# Uniform strain and the cooperative Jahn–Teller transition

An ion whose degenerate electronic level couples linearly to a distortion can lower its energy by distorting its surroundings. When the distortion is a uniform strain, all the ions of the crystal share it. We derive the interaction that results, the mean-field transition it drives, the splitting of the level and the jump in heat capacity. At each **Predict**, work out an answer before reading on.

## 1. Premises and conventions

**P1. The ions.** The crystal contains $N$ identical ions on equivalent sites, with volume $v$ per ion. Each ion has one orbital doublet, and its other levels are left out. There is no magnetic field. The operator $\sigma_i$ has the eigenvalues $+1$ and $-1$ on the two doublet states of ion $i$.

**P2. The strain.** We keep one uniform, symmetry-lowering strain $e$ and treat it as a classical coordinate without kinetic energy. For a tetragonal crystal with its fourfold axis along $z$, take the engineering shear $e=2\varepsilon_{xy}$. Its elastic energy is $\tfrac12 Nvc_0e^2$, where $c_0>0$ is the stiffness in the absence of coupling to the doublets. The crystal is free of external stress, except where a stress or a clamp is introduced in Section 8.

**P3. The coupling.** A fourfold rotation reverses the sign of $e$. We take it to exchange the two doublet states as well, so that it reverses $\sigma_i$. The product $e\sigma_i$ is then invariant, while a term linear in $e$ alone or in $\sigma_i$ alone is forbidden. We keep the coupling $-\eta e\sigma_i$ and drop higher orders. The states are labelled so that $\eta>0$.

**P4. Other interactions.** All interactions between doublets that do not pass through the uniform strain are written as $-\tfrac12\sum_{i\ne j}\lambda_{ij}\sigma_i\sigma_j$, with $\lambda_{ij}=\lambda_{ji}$. The sum runs over ordered pairs, so the factor $\tfrac12$ counts each pair once. Because the sites are equivalent,

$$\lambda=\sum_{j\,(\ne i)}\lambda_{ij}$$

is the same for every $i$. It may have either sign.

**P5. The statistics.** The parameters $v$, $c_0$, $\eta$ and $\lambda$ do not depend on the temperature $T$. We take $N\to\infty$ and, from Section 4 onward, make the uniform mean-field approximation: the ions are statistically independent and have the same mean value $m=\langle\sigma_i\rangle$. Boltzmann's constant is $k$.

With $M=\sum_i\sigma_i$, premises P1 to P4 give the Hamiltonian

$$H=\tfrac12Nvc_0e^2-\eta eM-\tfrac12\sum_{i\ne j}\lambda_{ij}\sigma_i\sigma_j. \tag{1}$$

Every $\sigma_i$ commutes with $H$, so we may treat the $\sigma_i$ as numbers $\pm1$. Each configuration of these numbers defines one Born–Oppenheimer energy surface, which is a parabola in $e$.

## 2. Eliminating the strain

> **Predict.** Fix a configuration with $M>0$. The elastic energy is quadratic in $e$ and the coupling is linear. Can a large but finite stiffness keep the minimum at $e=0$?

It cannot. The slope of Eq. (1) at $e=0$ is $-\eta M$, whatever the stiffness, so a small positive strain lowers the energy. The minimum lies where

$$\frac{\partial H}{\partial e}=Nvc_0e-\eta M=0,\qquad\text{that is,}\qquad e_M=\frac{\eta M}{Nvc_0}. \tag{2}$$

It is a minimum because the second derivative, $Nvc_0$, is positive. Completing the square about this point gives

$$\tfrac12Nvc_0e^2-\eta eM=\tfrac12Nvc_0(e-e_M)^2-\frac{\mu}{2N}M^2,\qquad \boxed{\mu=\frac{\eta^2}{vc_0}}. \tag{3}$$

At the minimum the coupling contributes $-\mu M^2/N$ and the elastic energy contributes $+\mu M^2/2N$. The lattice therefore takes back half of what the doublets gain.

> **Predict.** Write $M^2$ as a sum over pairs of ions. How does the resulting interaction depend on the distance between two ions, and how on $N$?

Since $\sigma_i^2=1$, we have $M^2=N+\sum_{i\ne j}\sigma_i\sigma_j$. The energy at the minimum is then

$$H_{\rm eff}=-\frac{\mu}{2}-\frac12\sum_{i\ne j}\left(\lambda_{ij}+\frac{\mu}{N}\right)\sigma_i\sigma_j. \tag{4}$$

The strain has produced a coupling $\mu/N$ between every pair of ions, regardless of their separation: it is an interaction of **infinite range**. Because $\mu>0$, it favours equal values of $\sigma_i$ and $\sigma_j$. Each pair coupling vanishes as $N\to\infty$, but each ion has $N-1$ partners, and the sum $\mu(N-1)/N$ tends to $\mu$.

## 3. The strain at finite temperature

> **Predict.** At $T>0$ the strain fluctuates about $e_M$. Do these fluctuations change the relative probabilities of the electronic configurations?

They do not, because all the parabolas have the same curvature. By Eqs. (3) and (4), $H=H_{\rm eff}+\tfrac12Nvc_0(e-e_M)^2$. The integral of the Boltzmann factor over the strain is Gaussian:

$$\int_{-\infty}^{\infty}e^{-H/kT}\,de=\sqrt{\frac{2\pi kT}{Nvc_0}}\;\exp\!\left(-\frac{H_{\rm eff}}{kT}\right). \tag{5}$$

The prefactor is the same for every configuration, so it cancels from all probabilities. Its contribution to the free energy per ion is $-(kT/2N)\ln(2\pi kT/Nvc_0)$, which tends to zero as $N\to\infty$. We may therefore do the thermodynamics with $H_{\rm eff}$.

For a given configuration the Gaussian is centred on $e_M$ and has variance $kT/Nvc_0$, which also tends to zero. Averaging Eq. (2) over configurations, with $\langle M\rangle=Nm$, gives the equilibrium strain, which we again call $e$:

$$\boxed{e=\frac{\eta\,m}{vc_0}}. \tag{6}$$

The strain is proportional to the population difference $m$ of the two doublet states. No mean-field approximation has been used so far.

## 4. The mean-field free energy

The Gibbs variational principle states that, for any trial probability distribution, the mean energy minus $T$ times the entropy is an upper bound on the equilibrium free energy. We use the distributions allowed by P5 and choose the one with the lowest bound. Each ion has $\sigma_i=\pm1$ with probabilities

$$p_\pm=\frac{1\pm m}{2},$$

which add to one and have mean value $m$.

> **Predict.** In what combination will $\lambda$ and $\mu$ enter the mean energy?

Independence gives $\langle\sigma_i\sigma_j\rangle=m^2$ for $i\ne j$. Averaging Eq. (4) and dividing by $N$,

$$\frac{\langle H_{\rm eff}\rangle}{N}=-\frac{\mu}{2N}-\frac12\left(\lambda+\frac{N-1}{N}\,\mu\right)m^2.$$

As $N\to\infty$ the two couplings enter through their sum, and the energy per ion becomes

$$u=-\tfrac12Jm^2,\qquad \boxed{J=\lambda+\mu}. \tag{7}$$

We take $J>0$ as a further premise. The entropy of independent ions is additive, with the value per ion

$$s=-k\left[\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}\right]. \tag{8}$$

The trial free energy per ion is $f=u-Ts$. On differentiating Eq. (8), the two constant terms cancel and leave

$$\frac{ds}{dm}=-\frac k2\ln\frac{1+m}{1-m}=-k\,\operatorname{artanh}m.$$

Hence

$$\frac{\partial f}{\partial m}=-Jm+kT\operatorname{artanh}m. \tag{9}$$

Setting this derivative to zero gives the self-consistency equation

$$\boxed{m=\tanh\frac{Jm}{kT}}. \tag{10}$$

## 5. The transition temperature

> **Predict.** The value $m=0$ solves Eq. (10) at every temperature. Compare the slopes of the two sides at the origin. Below what temperature can another solution appear?

The slopes are $1$ and $J/kT$, and they are equal at $kT=J$. To find which solution has the lowest free energy, write Eq. (9) as

$$\frac{\partial f}{\partial m}=m\,[\,kT\,g(m)-J\,],\qquad g(m)=\frac{\operatorname{artanh}m}{m}=1+\frac{m^2}{3}+\frac{m^4}{5}+\cdots$$

All coefficients of the series are positive, so $g$ rises strictly from $1$ at $m=0$ and diverges as $m\to1$. Since $f$ is even in $m$, it is enough to examine $m>0$.

- If $kT\ge J$, the bracket is positive for all $m>0$. The free energy rises away from the origin, and its minimum is at $m=0$.
- If $kT<J$, the bracket starts negative and changes sign once. The free energy falls to a minimum at a single positive root of Eq. (10) and rises beyond it.

The distortion therefore sets in at the temperature $T_D$ given by

$$\boxed{kT_D=J=\lambda+\frac{\eta^2}{vc_0}}. \tag{11}$$

Below $T_D$ there are two minima, $\pm m$, of equal free energy. By Eq. (6) they have opposite strains, and the fourfold rotation turns one into the other. Either one breaks the fourfold symmetry; we follow the one with $m>0$.

> **Predict.** Does $m$ jump at $T_D$, or grow from zero? If it grows, with what power of $T_D-T$?

Introduce the reduced temperature $t=T/T_D$. The nonzero root satisfies $t\,g(m)=1$, so

$$t=\frac{m}{\operatorname{artanh}m}=1-\frac{m^2}{3}+O(m^4).$$

Inverting the series,

$$m^2=3(1-t)+O\big((1-t)^2\big). \tag{12}$$

Both $m$ and the strain grow continuously from zero as $(T_D-T)^{1/2}$. The entropy (8) is then continuous at $T_D$, so there is no latent heat. In the opposite limit, $t\to0$, the condition $g(m)=1/t$ forces $m\to1$, and the strain saturates at $e_0=\eta/vc_0$.

## 6. The splitting of the doublet

> **Predict.** The energy per ion is $-\tfrac12Jm^2$. Is the energy needed to move one ion from $\sigma_i=+1$ to $\sigma_i=-1$ equal to $Jm$ or to $2Jm$?

Collect the terms of Eq. (4) that contain a chosen ion $i$. It appears both as the first and as the second member of an ordered pair, which cancels the factor $\tfrac12$:

$$H_i=-\sigma_i\sum_{j\,(\ne i)}\left(\lambda_{ij}+\frac{\mu}{N}\right)\sigma_j.$$

Replacing the other ions by their mean value and letting $N\to\infty$ gives $H_i=-Jm\,\sigma_i$. The two levels lie at $\mp Jm$, and their separation is

$$\boxed{\Delta=2Jm}. \tag{13}$$

By Eqs. (3) and (6), $\mu m=\eta e$, so that $\Delta=2\eta e+2\lambda m$. The first term is the splitting produced by the strain in Eq. (1), and the second comes from the other interactions. The mean-field splitting vanishes for $T\ge T_D$ and tends to $2kT_D$ as $T\to0$.

A Boltzmann distribution over the levels $\mp Jm$ has the mean value $\langle\sigma_i\rangle=\tanh(Jm/kT)$, which reproduces Eq. (10). Adding up the mean single-ion energies, however, would give $-Jm^2$ per ion. That sum counts each pair twice, so the heat capacity must be calculated from Eq. (7).

## 7. The heat capacity

> **Predict.** Combine Eqs. (7) and (12). How does the energy vary just below $T_D$, and does its slope depend on $J$?

Just below the transition, $u=-\tfrac32J(1-t)$ to first order in $1-t$. With $J=kT_D$ this is $-\tfrac32k(T_D-T)$, whose slope is independent of $J$.

To obtain the whole curve, differentiate Eq. (7). The strain follows its equilibrium value as $T$ changes, so the result is the heat capacity per ion at zero stress:

$$C=\frac{du}{dT}=-Jm\frac{dm}{dT}=-k\,m\frac{dm}{dt}.$$

Differentiating Eq. (10) in the form $m=\tanh(m/t)$ gives

$$\frac{dm}{dt}=(1-m^2)\left(\frac1t\frac{dm}{dt}-\frac{m}{t^2}\right),$$

and solving for the derivative,

$$\frac{dm}{dt}=-\frac{m(1-m^2)}{t\,(t-1+m^2)}.$$

Below the transition, therefore,

$$\frac Ck=\frac{m^2(1-m^2)}{t\,(t-1+m^2)}. \tag{14}$$

As $t\to1$ from below, Eq. (12) makes the numerator $3(1-t)$ and the denominator $2(1-t)$ to leading order, so $C\to\tfrac32k$. Above $T_D$ we have $m=0$, hence $u=0$ and $C=0$. The jump per ion is

$$\boxed{C(T_D^-)-C(T_D^+)=\tfrac32k}. \tag{15}$$

> **Predict.** Without using Eq. (14), find the value that $\int_0^{T_D}(C/T)\,dT$ must have.

The entropy (8) rises from $0$ at $m=1$ to $k\ln2$ at $m=0$, so the integral must be $k\ln2$. To confirm this, use $C\,dT=-Jm\,dm$ and $1/T=k\operatorname{artanh}(m)/Jm$:

$$\int_0^{T_D}\frac CT\,dT=k\int_0^1\operatorname{artanh}m\,dm=k\ln2. \tag{16}$$

The ordering removes the whole entropy of the doublet.

Compared with the full root $m$ of Eq. (10), the leading form $\sqrt{3(1-t)}$ of Eq. (12) is accurate only close to $T_D$: on cooling it keeps growing, while $m$, and with it the strain and the splitting, saturates. The figure also shows the heat capacity of Eq. (14), which is small where $m$ is nearly saturated and rises to $\tfrac32k$ as $m$ falls to zero. Plotted against $t=T/T_D$ at zero stress, these curves contain none of the model's parameters.

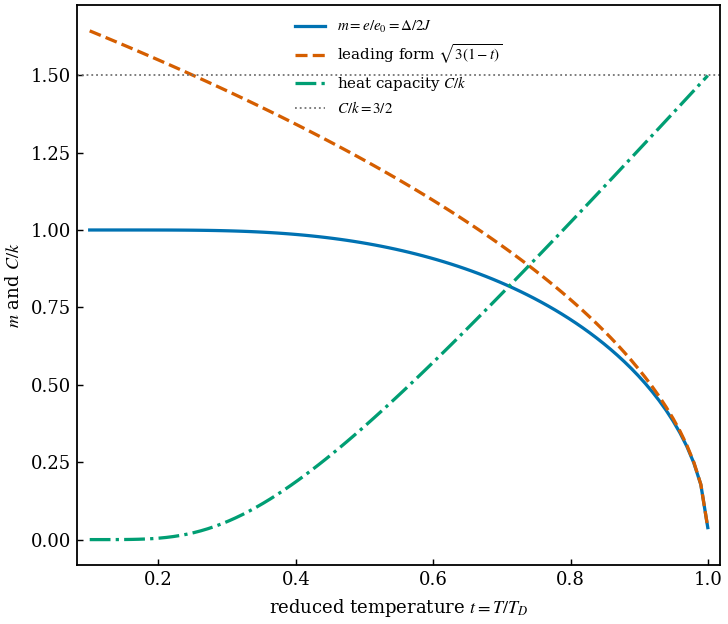

## 8. Separating the two couplings

> **Predict.** Equations (10), (11) and (13) contain $\lambda$ and $\mu$ through their sum. What change of mechanical conditions would tell them apart?

One choice is to clamp the crystal at $e=0$. The first two terms of Eq. (1) then vanish, and Sections 4 and 5 apply with $J$ replaced by $\lambda$. The clamped crystal orders uniformly below $\lambda/k$ if $\lambda>0$, and has no uniform order if $\lambda\le0$.

Another choice is to apply a shear stress $X$, which adds $-NvXe$ to Eq. (1). Completing the square as before adds $X/c_0$ to the strain. It also adds $-\eta XM/c_0$, and a constant, to $H_{\rm eff}$. Equations (6) and (10) become

$$e=\frac{X}{c_0}+\frac{\eta m}{vc_0},\qquad m=\tanh\frac{Jm+\eta X/c_0}{kT}.$$

For $T>T_D$ and to first order in $X$, the second equation gives $m=\eta X/[c_0(kT-J)]$. Inserting this in the first,

$$e=\frac{X}{c_0}\left(1+\frac{\mu}{kT-J}\right)=\frac{X}{c_0}\,\frac{kT-\lambda}{kT-J}.$$

The isothermal stiffness $c=X/e$ is thus

$$\frac{c}{c_0}=\frac{kT-J}{kT-\lambda}. \tag{17}$$

As $T\to T_D$ from above, the numerator vanishes while the denominator tends to $\mu>0$. The crystal loses its stiffness against the strain that appears spontaneously below $T_D$.

## 9. Numerical illustration: a model for TmVO₄ at 2.15 K

Represent TmVO₄ by a model crystal that obeys P1 to P5, with one doublet per thulium ion. We assume that its transition lies at $T_D$ = 2.15 K. We also assume a volume per ion $v$ = 0.08 nm³, a stiffness $c_0$ = 20 GPa and a coupling $\lambda/k$ = 0.5 K. All the results below belong to this model and rest on these assumed parameters.

Equation (11) fixes $J=kT_D$ = 0.185 meV. The strain must supply $\mu/k=T_D-\lambda/k$ = 1.65 K of it. Equation (3) then gives $\eta=\sqrt{\mu vc_0}$ = 37.7 meV. As $T\to0$, the strain tends to $e_0$ = 0.00377 and the splitting to $2J$ = 0.371 meV.

At each temperature in the table, $m$ is the positive root of Eq. (10). The other columns follow from Eqs. (6), (13) and (14).

| $t$ | $T$ (K) | $m$ | $e$ | $\Delta$ (meV) | $C/k$ |
|---|---|---|---|---|---|
| 0.25 | 0.537 | 0.999 | 0.00377 | 0.370 | 0.0217 |
| 0.5 | 1.07 | 0.958 | 0.00361 | 0.355 | 0.366 |
| 0.75 | 1.61 | 0.776 | 0.00293 | 0.287 | 0.909 |
| 0.9 | 1.94 | 0.525 | 0.00198 | 0.195 | 1.26 |
| 0.99 | 2.13 | 0.173 | 6.51 × 10⁻⁴ | 0.0639 | 1.48 |

Down the table, the strain and the splitting fall while $C/k$ rises toward $3/2$. At 2.15 K itself, $m$, $e$ and $\Delta$ reach zero. On warming through this temperature the heat capacity drops by $\tfrac32R$ = 12.5 J/(mol K) per mole of ions, where $R$ is the gas constant. Above the transition, at 3 K, Eq. (17) gives $c/c_0$ = 0.340.

> **Predict.** Double $c_0$ while keeping $\eta$, $v$ and $\lambda$ fixed. What happens to the saturation strain, the transition temperature and the jump in heat capacity?

Both $e_0$ and $\mu$ are proportional to $1/c_0$, so both are halved. The saturation strain becomes 0.00189, and the transition moves down to $(\lambda+\mu/2)/k$ = 1.325 K, where $\mu$ denotes the original value. Equation (15) contains none of the model's parameters, so the jump remains $\tfrac32k$ per ion.